# Onset of carbide precipitation in a directionally frozen silicon melt

## Statement

A closed, fully mixed melt has an initial solute concentration $C_0$, a solubility $C_{\mathrm{sat}}\ge C_0$ in the liquid and a constant segregation coefficient $0<k<1$. It reaches saturation at the solidified fraction

$$f^*=1-\left(\frac{C_0}{C_{\mathrm{sat}}}\right)^{1/(1-k)}. \tag{1}$$

Comparing the concentration in the **solid** with the solubility in the **liquid** is an error. It makes the part of the charge that freezes from a saturated melt, $1-f^*$, too small by the factor

$$g=k^{-1/(1-k)}, \tag{2}$$

which is independent of $C_0$ and $C_{\mathrm{sat}}$ and exceeds both $1/k$ and $e$.

## Premises and conventions

The solute is carbon and the precipitate is silicon carbide. Concentrations count carbon atoms per silicon atom and are quoted in parts per million (ppma). The fraction $f$ is the share of the silicon that has frozen. The premises are:

1. No carbon or silicon enters or leaves the charge, and no carbide is present at the start.
2. The liquid has a uniform dissolved concentration $C_L$.
3. The solid forming at the front has the concentration $C_S=kC_L$, and carbon does not diffuse in the solid.
4. Carbide forms in the liquid as soon as $C_L$ reaches $C_{\mathrm{sat}}$, without supersaturation. This solubility is taken at the freezing temperature and is constant.
5. The solution is dilute, and the silicon bound in carbide is left out of the silicon balance.

Under the same premises, Eq. (1) gives the onset of nitride precipitation when the concentrations and $k$ are those of nitrogen.

The numerical example is a model of a melt made from clean polysilicon, with the assumed parameters $k$ = 0.07, $C_{\mathrm{sat}}$ = 100 ppma and $C_0$ = 5 ppma. All numerical results belong to this model. The ingot has a constant cross-section, a flat front and a final height $H$ = 250 mm, so the fraction $f$ corresponds to the height $fH$.

## A wrong attempt

**The following argument contains a faulty line, and its answer is wrong.**

The carbon that leaves the liquid enters the newly frozen layer:

$$d\left[(1-f)\,C_L\right]=-kC_L\,df. \tag{W1}$$

Integration from $C_L(0)=C_0$ gives the Scheil profile of the ingot:

$$C_S(f)=kC_0\,(1-f)^{k-1}. \tag{W2}$$

The attempt now takes precipitation to begin at the fraction $f_w$ where this profile reaches the solubility limit:

$$kC_0\,(1-f_w)^{k-1}=C_{\mathrm{sat}}. \tag{W3}$$

Solving for $f_w$ gives

$$f_w=1-\left(\frac{kC_0}{C_{\mathrm{sat}}}\right)^{1/(1-k)}\qquad\text{(wrong)}. \tag{W4}$$

For the model melt this is $f_w$ = 0.9977. The attempt thus claims that no carbide forms until the last 0.572 mm of the ingot freezes.

## The symptom

**A melt that starts saturated is predicted to wait.** Put $C_0=C_{\mathrm{sat}}$. The first solid takes up less carbon per silicon atom than the liquid holds, so the rejected carbon must precipitate at once and the onset is $f=0$. Equation (W4) gives instead $f_w=1-k^{1/(1-k)}$, which is 0.943 for the assumed $k$. Most of a saturated charge would freeze without forming any carbide.

Two further checks show the same fault.

- **The liquid at the claimed onset.** At $f_w$ the solid has the concentration $C_{\mathrm{sat}}$, so by premise 3 the liquid has $C_{\mathrm{sat}}/k$. In the model this is 1429 ppma, or 14.3 times the solubility, which contradicts premise 4.
- **Complete rejection.** For $k\to0$ all the carbon stays in the liquid. Then $C_L=C_0/(1-f)$, and saturation occurs at $f=1-C_0/C_{\mathrm{sat}}$. Equation (W4) tends to $f_w=1$ in this limit, whatever the initial concentration.

## The faulty line

The fault is in (W3). Its left side is the concentration in the crystal, while its right side is the solubility in the melt. Lines (W1) and (W2) hold up to the onset of precipitation, and (W4) follows from (W3) by correct algebra.

A concentration has to be compared with a limit for the same phase. The onset condition is

$$C_L(f^*)=C_{\mathrm{sat}},\qquad\text{or equivalently}\qquad C_S(f^*)=kC_{\mathrm{sat}}. \tag{3}$$

The profile of the solid can therefore be used, provided the threshold is multiplied by $k$ as well. In the model, carbide begins to form when the crystal contains 7.0 ppma of carbon, whereas (W3) waits for 100 ppma.

## The mended derivation

Before saturation, all the carbon is dissolved in either the solid or the liquid:

$$\int_0^f kC_L(f')\,df'+(1-f)\,C_L(f)=C_0. \tag{4}$$

Differentiation with respect to $f$ gives $kC_L-C_L+(1-f)\,dC_L/df=0$, or

$$\frac{dC_L}{C_L}=(1-k)\,\frac{df}{1-f}.$$

With $C_L(0)=C_0$ the integral is

$$C_L(f)=C_0\,(1-f)^{-(1-k)}. \tag{5}$$

Because $k<1$, this function rises monotonically from $C_0$ and is unbounded as $f\to1$. It therefore meets $C_{\mathrm{sat}}$ at a single value of $f$. Inserting Eq. (5) into condition (3) gives

$$(1-f^*)^{1-k}=\frac{C_0}{C_{\mathrm{sat}}},$$

and raising both sides to the power $1/(1-k)$ proves Eq. (1).

The result passes the three checks. It gives $f^*=0$ for $C_0=C_{\mathrm{sat}}$, it keeps $C_L\le C_{\mathrm{sat}}$ up to the onset, and it tends to $1-C_0/C_{\mathrm{sat}}$ for $k\to0$.

Beyond $f^*$, premise 4 holds the liquid at $C_{\mathrm{sat}}$, and Eq. (5) no longer applies. Let $P(f)$ be the carbon bound in carbide per silicon atom of the whole charge. The balance becomes

$$d\left[(1-f)\,C_{\mathrm{sat}}\right]=-kC_{\mathrm{sat}}\,df-dP,$$

and with $P(f^*)=0$ it integrates to

$$P(f)=(1-k)\,C_{\mathrm{sat}}\,(f-f^*). \tag{6}$$

Throughout this stage the crystal grows with the dissolved concentration $kC_{\mathrm{sat}}$. It does not reach the value $C_{\mathrm{sat}}$ demanded by (W3) at any fraction.

The dissolved carbon concentration in the liquid and in the crystal is plotted against the remaining liquid fraction $1-f$ for $k$ = 0.07, $C_0$ = 5 ppma and $C_{\mathrm{sat}}$ = 100 ppma, so freezing proceeds from right to left. Both concentrations rise until the liquid saturates at $1-f^*$ = 0.0399, and the crystal then stays at 7.0 ppma. Only the profile (W2), continued beyond its range of validity, climbs on to $C_{\mathrm{sat}}$, which it meets at the wrong onset $1-f_w$ = 0.00229.

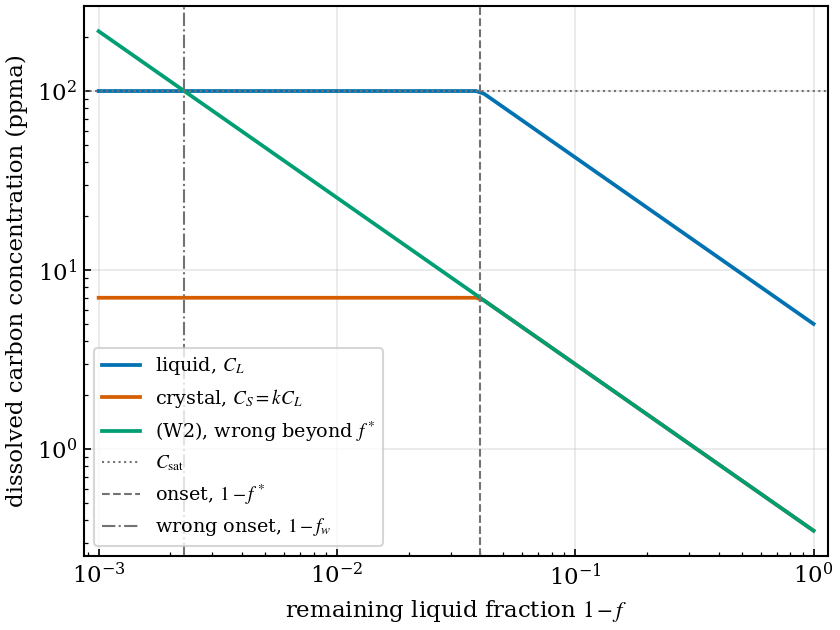

## Size of the error

Dividing the remaining liquid fractions from Eqs. (1) and (W4) cancels the concentrations:

$$\frac{1-f^*}{1-f_w}=k^{-1/(1-k)}=g.$$

This proves Eq. (2). Since $1/k>1$ and the exponent $1/(1-k)$ exceeds 1, $g>1/k$. Since $\ln k<k-1$ for $0<k<1$, also $\ln g=-\ln k/(1-k)>1$, so $g>e$. The slip thus places the onset too late for every $k$ in this range.

In the model $g$ = 17.5. The correct onset is $f^*$ = 0.9601, against the wrong $f_w$ = 0.9977. The layer that freezes from a saturated melt has the thickness $(1-f^*)H$ = 9.98 mm, against the claimed 0.572 mm. The table adds two further assumed initial concentrations.

| $C_0$ (ppma) | $f^*$ | $f_w$ (wrong) | Layer (mm) | Layer, wrong (mm) |
|---|---|---|---|---|
| 1 | 0.9929 | 0.9996 | 1.77 | 0.101 |
| 5 | 0.9601 | 0.9977 | 9.98 | 0.572 |
| 20 | 0.8228 | 0.9898 | 44.3 | 2.54 |

**Carbide that is missed.** For $C_0$ = 5 ppma, Eq. (6) gives $P(1)$ = 3.71 ppma, which is 74.2 % of the carbon in the charge. The share of this carbide that has already formed at the wrongly predicted onset is

$$\frac{P(f_w)}{P(1)}=\frac{f_w-f^*}{1-f^*}=1-\frac1g,$$

or 94.3 % in the model.

**Limit on the feedstock.** If no carbide is to form before a target fraction $f_t$, Eq. (1) requires

$$C_0\le C_{\mathrm{sat}}\,(1-f_t)^{1-k}.$$

Equation (W4) allows $1/k$ times as much carbon. For $f_t$ = 0.98 the correct limit is 2.63 ppma and the wrong one is 37.6 ppma, so the model charge with 5 ppma passes the wrong criterion and fails the correct one. By Eq. (1), a charge at the wrong limit saturates at $f=1-g\,(1-f_t)$ = 0.651, and a layer of 87.3 mm freezes from a saturated melt where 5 mm was intended.